# Precursor depletion and the transmission loss from an exit-face photodeposit

**Problem.** Ultraviolet light leaves a fused-silica sensor window through its exit face, where it fixes adsorbed molecules into an absorbing deposit. (a) Find the transmission for a growth rate proportional to the local intensity. (b) Identify the assumption behind this proportionality. (c) Drop it and derive the first correction. (d) Evaluate the correction for a model window.

## (a) The linear growth law

A constant intensity $I_0$ enters the deposit from the silica at normal incidence. The deposit has uniform thickness $h$, with $h(0)=0$, and a constant absorption coefficient $b$. Reflections are omitted throughout. Growth takes place at the outer surface, where the intensity is $I=I_0T$ and $T=e^{-bh}$ is the transmission of the deposit.

The law $dh/dt=gI$ separates into $e^{bh}\,dh=gI_0\,dt$. With $t_0=1/(bgI_0)$ and $\tau=t/t_0$, its solution, marked by the subscript 0 on $h$ and $T$, is

$$h_0=\frac{\ln(1+\tau)}{b},\qquad T_0=\frac{1}{1+\tau}=\frac{1}{1+bgI_0t}. \tag{1}$$

The loss is self-limiting in the sense that the growth rate decays as $1/(1+\tau)$; the thickness has no finite limit.

## (b) Where the assumption enters

Let $n$ be the number of adsorbed precursor molecules per unit area. They stick at a constant flux $J$, desorb with residence time $t_d$, and are fixed with cross-section $\sigma$ by photons of energy $E=2\pi\hbar c/\lambda$, where $\lambda$ is the wavelength. Each fixed molecule adds a volume $v$. The adsorbed layer is taken as transparent and dilute, $nv^{2/3}\ll1$, with the same parameters on silica and on deposit. Then

$$\frac{dn}{dt}=J-\frac{n}{t_d}-\frac{\sigma I}{E}\,n,\qquad \frac{dh}{dt}=v\,\frac{\sigma I}{E}\,n.$$

The coverage relaxes in a time no longer than $t_d$. For $t_d\ll t_0$ and $t\gg t_d$ it follows the intensity, so we set $dn/dt=0$:

$$n=\frac{Jt_d}{1+I/I_s},\qquad \frac{dh}{dt}=\frac{gI}{1+I/I_s}, \tag{2}$$

with $I_s=E/(\sigma t_d)$ and $g=vJ/I_s$.

The linear law follows on replacing $n$ by its dark value $Jt_d$. **The assumption is that the light does not deplete the adsorbed precursor.** Its control parameter is

$$\varepsilon=\frac{I_0}{I_s}=\frac{\sigma I_0t_d}{E},$$

the ratio of the fixing rate to the desorption rate on the clean window.

## (c) The first correction

Hold $g$, and hence $t_0$, fixed and put $x=bh$. Equation (2) becomes $dx/d\tau=1/(e^x+\varepsilon)$, which integrates to

$$e^x-1+\varepsilon x=\tau. \tag{3}$$

Insert $x=\ln(1+\tau)+\varepsilon x_1+O(\varepsilon^2)$. The terms of first order give $(1+\tau)x_1+\ln(1+\tau)=0$. Therefore

$$h=\frac{\ln(1+\tau)}{b}\left[1-\frac{\varepsilon}{1+\tau}+O(\varepsilon^2)\right],$$

$$\boxed{T=\frac{1}{1+\tau}\left[1+\varepsilon\,\frac{\ln(1+\tau)}{1+\tau}+O(\varepsilon^2)\right]} \tag{4}$$

Depletion makes the deposit thinner and the transmission higher than in (1).

**Largest correction.** Multiplying (3) by $T=e^{-x}$ gives, without expansion,

$$\frac{T}{T_0}-1=\varepsilon xe^{-x}\le\frac{\varepsilon}{e}. \tag{5}$$

The maximum lies at $x=1$, that is at $\tau=e-1+\varepsilon$. The correction vanishes as $x\to\infty$: the deposit shades its own surface, the coverage returns to $Jt_d$, and $T$ approaches $t_0/t$ as in (1).

**Time to a given transmission.** Since $\varepsilon t_0=1/(bvJ)$, equation (3) also reads

$$t=t_0\left(\frac1T-1\right)+\frac{h}{vJ}. \tag{6}$$

The first term is the prediction of (1). The second is the time that the flux $J$ needs to deliver the material of the deposit. Their ratio, second to first, is $\varepsilon x/(e^x-1)$, which tends to $\varepsilon$ for small losses.

## (d) Size for the sensor window

Take a wavelength of 254 nm and an intensity $I_0$ of 10 mW/cm². The following parameters are assumed, so the results belong to this model contaminant:

- cross-section $\sigma$: 10⁻¹⁸ cm²
- residence time $t_d$: 10 s
- sticking flux $J$: 10¹¹ cm⁻² s⁻¹
- volume per molecule $v$: 0.5 nm³
- absorption coefficient $b$: 0.005 nm⁻¹

They give $E$ = 4.88 eV, $I_s$ = 78.2 mW/cm², $\varepsilon$ = 0.128 and $t_0$ = 869 h. The premises of (b) are met, since $nv^{2/3}$ is at most 0.0063 and $t_d/t_0$ = 3.2 × 10⁻⁶.

The last two columns of the table come from the numerical root of (3).

| $\tau$ | $t$ (h) | $T_0$, eq. (1) | $T$, eq. (4) | $T$, eq. (3) | $T/T_0-1$ (%) |
|---|---|---|---|---|---|
| 0.1 | 86.9 | 0.9091 | 0.9192 | 0.9182 | 1.00 |
| 1 | 869 | 0.5000 | 0.5222 | 0.5217 | 4.34 |
| 2 | 1740 | 0.3333 | 0.3489 | 0.3490 | 4.70 |
| 10 | 8690 | 0.0909 | 0.0934 | 0.0935 | 2.83 |

At these four times the first-order transmission differs from the root of (3) by a relative amount of at most 0.10 %. By (5), the relative correction to $T_0$ peaks at **4.70 %**, after 1600 h.

The first-order result (4) is compared with the numerical root of (3) in the figure, which shows the relative correction $T/T_0-1$ against $\tau$ at $\varepsilon$ = 0.128. Both curves reach the same height $\varepsilon/e$, the first-order one at $\tau=e-1$ and the full one slightly later, at the marked time $\tau=e-1+\varepsilon$. The correction is small at early times, when there is little deposit, and falls again at late times, when the deposit shades its own surface.

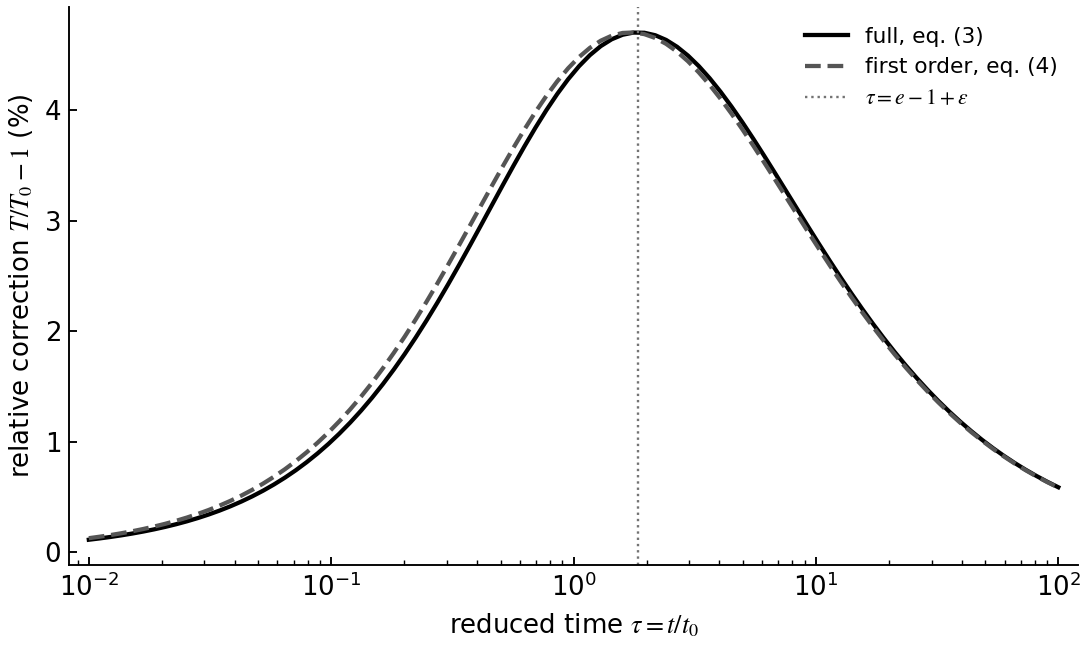

Suppose the window must be cleaned when $T$ falls to 0.9, which corresponds to a thickness of 21.1 nm. Equation (1) predicts 96.6 h. Equation (6) adds 11.7 h, for a total of 108.3 h. Depletion thus lengthens the cleaning interval by **12.1 %**, a larger fraction than the peak correction to the transmission.